# Onsager's reaction field and the Curie temperature of a EuO model

## Model and question

The Eu sites of rock-salt EuO form a face-centred cubic lattice with cubic edge $a$. The model puts a spin $S$ on each site, with isotropic exchange

$$H=-\sum_{i\neq j}J_{ij}\,\mathbf S_i\cdot\mathbf S_j .$$

The sum runs over ordered pairs, so each bond appears twice. Spins are dimensionless, and a positive $J_{ij}$ favours parallel alignment. The twelve nearest neighbours couple through $J_1$ and the six next-nearest neighbours through $J_2$. The Fourier transform is $J(\mathbf q)=\sum_j J_{ij}e^{i\mathbf q\cdot(\mathbf r_j-\mathbf r_i)}$.

The exchange is specified for unit vectors. Let every spin be fully polarised along its own direction $\mathbf n_i$, in a product state. Then $\langle\mathbf S_i\cdot\mathbf S_j\rangle=S^2\,\mathbf n_i\cdot\mathbf n_j$ for $i\neq j$, and the energy is

$$E=-\sum_{i\neq j}\mathcal J_{ij}\,\mathbf n_i\cdot\mathbf n_j,\qquad \mathcal J_{ij}=S^2J_{ij}.$$

The assumed parameters are $S=$ 3.5, $\mathcal J_1=$ 0.65 meV and $r=\mathcal J_2/\mathcal J_1=$ 0.5. The task is to find the Curie temperature $T_c$ of this quantum model in the reaction-field theory.

## A wrong attempt

**The following argument is wrong, and so is its answer.**

The exchange energies belong to unit vectors, so the moments are treated as unit vectors:

$$\mathbf n_i\cdot\mathbf n_i=1,\qquad \langle (n_i^z)^2\rangle=\tfrac13. \tag{A}$$

A free moment with energy $-b\,n^z$ then has the susceptibility $1/(3k_BT)$. With the exchange field and a reaction field $\lambda$,

$$\chi_n(\mathbf q)=\frac{1}{3k_BT-2[\mathcal J(\mathbf q)-\lambda]} .$$

The sum rule $(1/N)\sum_{\mathbf q}k_BT\chi_n(\mathbf q)=1/3$ fixes $\lambda$. At the Curie temperature $\chi_n(0)$ diverges, so $3k_BT=2[\mathcal J(0)-\lambda]$. Inserting this into the sum rule gives

$$k_BT_c^{\rm wrong}=\frac{2/3}{\dfrac1N\sum_{\mathbf q}\dfrac{1}{\mathcal J(0)-\mathcal J(\mathbf q)}} .$$

With the lattice sum evaluated below, the attempt arrives at $T_c^{\rm wrong}=$ 59.7 K.

## The symptom

Switch off the exchange. The sum rule then gives $\lambda=0$, and each spin responds alone to a field with energy $-hS^z$.

In the attempt $S^z=Sn^z$, hence $b=Sh$, and

$$\langle S^z\rangle=\frac{S^2}{3}\,\frac{h}{k_BT}.$$

The spin has the $2S+1$ levels $-hm$ with $m=-S,\dots,S$. To first order in $h$ they give

$$\langle S^z\rangle=\frac{h}{k_BT}\,\frac{1}{2S+1}\sum_{m=-S}^{S}m^2=\frac{S(S+1)}{3}\,\frac{h}{k_BT}.$$

For $S=7/2$ the coefficients are 4.08 in the attempt and 5.25 from the levels. The conflict exists without any exchange, so no choice of $\mathcal J_{ij}$ removes it.

## The faulty line

The fault is line (A). The replacement of $\mathbf S_i\cdot\mathbf S_j$ by $S^2\,\mathbf n_i\cdot\mathbf n_j$ was obtained for two different sites. On one site the operator identity is $\mathbf S_i\cdot\mathbf S_i=S(S+1)$. The scaled operator $\mathbf e_i=\mathbf S_i/S$ therefore obeys

$$\mathbf e_i\cdot\mathbf e_i=\frac{S+1}{S},$$

which differs from 1. The conversion $\mathcal J_{ij}=S^2J_{ij}$ is sound. What fails is the use of $S^2$ in the sum rule as well, where the squared length of a quantum spin is required.

## The mended derivation

**Response.** A free spin has $\chi_0=S(S+1)/(3k_BT)$. In molecular-field theory it feels the applied field plus $2\sum_jJ_{ij}\langle S_j^z\rangle$. Part of this field comes from neighbours that the spin itself has polarised. Onsager's premise is that this part, taken as $2\lambda\langle S_i^z\rangle$, does not orient the spin and must be subtracted. This replaces $J(\mathbf q)$ by $J(\mathbf q)-\lambda(T)$:

$$\chi(\mathbf q)=\frac{\chi_0}{1-2\chi_0[J(\mathbf q)-\lambda]} .$$

**Sum rule.** Let $S^z_{\mathbf q}=N^{-1/2}\sum_iS_i^ze^{-i\mathbf q\cdot\mathbf r_i}$. The second premise is the static fluctuation relation $\langle S^z_{\mathbf q}S^z_{-\mathbf q}\rangle=k_BT\chi(\mathbf q)$, which disregards the non-commutation of $S^z_{\mathbf q}$ with $H$. Summing over $\mathbf q$ leaves the one-site average, and the isotropy of the paramagnet fixes its value:

$$\frac1N\sum_{\mathbf q}k_BT\chi(\mathbf q)=\langle(S_i^z)^2\rangle=\frac{S(S+1)}{3}.$$

**Ordering temperature.** Let $J(\mathbf q)$ be largest at $\mathbf q=\mathbf Q$, and define $\mu=1/(2\chi_0)+\lambda-J(\mathbf Q)$. The susceptibility becomes

$$\chi(\mathbf q)=\frac{1}{2[\mu+J(\mathbf Q)-J(\mathbf q)]},$$

and the sum rule reads

$$\frac1N\sum_{\mathbf q}\frac{1}{\mu+J(\mathbf Q)-J(\mathbf q)}=\frac{2S(S+1)}{3k_BT}.$$

The left side decreases as $\mu$ grows. On cooling the right side grows, so $\mu$ falls. The susceptibility at $\mathbf Q$ diverges when $\mu$ reaches zero:

$$\boxed{\,k_BT_c=\frac{2S(S+1)/3}{\dfrac1N\sum_{\mathbf q}\dfrac{1}{J(\mathbf Q)-J(\mathbf q)}}\,}$$

Setting $\lambda=0$ instead gives the molecular-field value $k_BT_{\rm MF}=2S(S+1)J(\mathbf Q)/3$. Hence

$$T_c=\frac{T_{\rm MF}}{W},\qquad W=\frac1N\sum_{\mathbf q}\frac{J(\mathbf Q)}{J(\mathbf Q)-J(\mathbf q)} .$$

Since $J_{ii}=0$, the average of $J(\mathbf q)$ over the zone vanishes. Jensen's inequality for the convex function $1/u$ then gives $W\geq1$, so the reaction field cannot raise the ordering temperature.

**Unit-vector form.** Inserting $J_{ij}=\mathcal J_{ij}/S^2$ gives

$$k_BT_c=\frac{2}{3}\,\frac{S+1}{S}\,\frac{\mathcal J(\mathbf Q)}{W}.$$

The factor $(S+1)/S$ is what the attempt lost. It tends to 1 for $S\to\infty$ at fixed $\mathcal J_{ij}$, where the two results merge.

**Low dimension.** For exchange of finite range, $J(\mathbf q)$ is smooth and stationary at $\mathbf Q$. With $k=|\mathbf q-\mathbf Q|$ there is thus a constant $C$ such that $J(\mathbf Q)-J(\mathbf q)\leq Ck^2$ near $\mathbf Q$. In two and in one dimension the sum is then bounded from below by positive multiples of

$$\int_0^K\frac{k\,dk}{\mu+Ck^2}=\frac{1}{2C}\ln\!\left(1+\frac{CK^2}{\mu}\right),\qquad \int_0^K\frac{dk}{\mu+Ck^2}=\frac{\arctan\!\big(K\sqrt{C/\mu}\big)}{\sqrt{C\mu}} .$$

Both diverge for $\mu\to0$. The sum rule therefore keeps $\mu>0$ at every $T>0$, and $T_c=0$ for $d\leq2$.

## The lattice sum

For ferromagnetic nearest-neighbour exchange on the cubic lattices, $W$ is a Watson integral with a known closed form:

| Lattice | Closed form of $W$ | Value |
|---|---|---|
| simple cubic | $\dfrac{\sqrt6}{32\pi^3}\,\Gamma(\tfrac1{24})\Gamma(\tfrac5{24})\Gamma(\tfrac7{24})\Gamma(\tfrac{11}{24})$ | 1.516 |
| body-centred cubic | $\dfrac{\Gamma(1/4)^4}{4\pi^3}$ | 1.393 |
| face-centred cubic | $\dfrac{9\,\Gamma(1/3)^6}{2^{14/3}\pi^4}$ | 1.345 |

The EuO model also has $J_2$. With $x=q_xa/2$, $y=q_ya/2$ and $z=q_za/2$,

$$\begin{aligned}J(\mathbf q)={}&4J_1(\cos x\cos y+\cos y\cos z+\cos z\cos x)\\&+2J_2(\cos2x+\cos2y+\cos2z).\end{aligned}$$

Both couplings are positive, so the maximum is $J(0)=12J_1+6J_2$ and $\mathbf Q=0$. Put $c=\cos x+\cos y+\cos z$. For the assumed ratio $r=1/2$ the two shells combine into a square:

$$J(\mathbf q)=J_1(2c^2-3),\qquad J(0)=15J_1,\qquad J(0)-J(\mathbf q)=2J_1(9-c^2).$$

Partial fractions give

$$\frac{1}{9-c^2}=\frac16\left[\frac{1}{3-c}+\frac{1}{3+c}\right].$$

The zone average equals the average over $0<x,y,z<\pi$, written $\langle\dots\rangle$. The reflection $(x,y,z)\to(\pi-x,\pi-y,\pi-z)$ changes the sign of $c$ and exchanges the two terms, so they contribute equally. The simple cubic lattice with nearest-neighbour exchange has $W_{\rm sc}=\langle3/(3-c)\rangle$. Hence

$$W=\frac{15}{2}\left\langle\frac{1}{9-c^2}\right\rangle=\frac52\left\langle\frac{1}{3-c}\right\rangle=\frac56\,W_{\rm sc} .$$

With the closed form in the table this is $W=$ 1.264.

## Size of the error

The attempt and the mended theory share $W$ and $\mathcal J(0)$. They differ by the spin factor:

| Quantity in the model | Wrong attempt | Mended result |
|---|---|---|
| $\mathbf e_i\cdot\mathbf e_i$ | 1 | 9/7 |
| $T_{\rm MF}$ (K) | 75.4 | 97.0 |
| $T_c$ (K) | 59.7 | 76.7 |

The attempt puts the Curie temperature too low by 17.1 K. The relative error is

$$\frac{T_c-T_c^{\rm wrong}}{T_c}=\frac{1}{S+1}=\frac29,$$

independent of $\mathcal J_1$, $r$ and $W$.

The Curie temperature $T_c$ from the mended theory and from the attempt is plotted against the spin $S$, with $\mathcal J_1=$ 0.65 meV and $r=$ 0.5 held fixed; the curves are drawn continuously, though only integer and half-integer $S$ are physical. The mended result falls towards the constant value of the attempt as $S$ grows, but at the marked $S=7/2$ the two are still clearly apart.

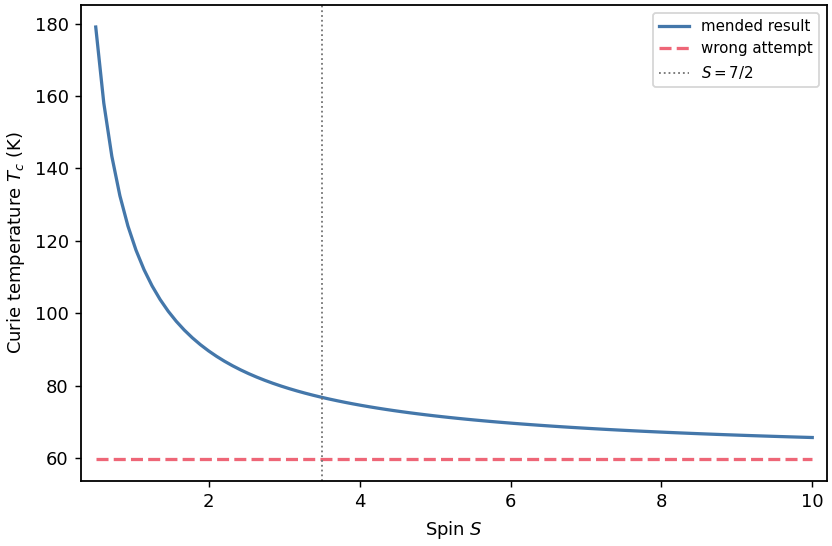

The same slip distorts an exchange energy inferred from a Curie temperature. Keep the assumed $S$ and $r$, but now choose $\mathcal J_1$ to reproduce the compiled value $T_c=$ 69.3 K for EuO (arXiv:1003.2039). The mended formula gives

$$\mathcal J_1=\frac{3}{2}\,\frac{S}{S+1}\,\frac{W\,k_BT_c}{12+6r},$$

which is 0.587 meV. The attempt omits $S/(S+1)$ and returns 0.755 meV, too large by the factor 9/7. Both energies are parameters of the $J_1$–$J_2$ model under the stated premises.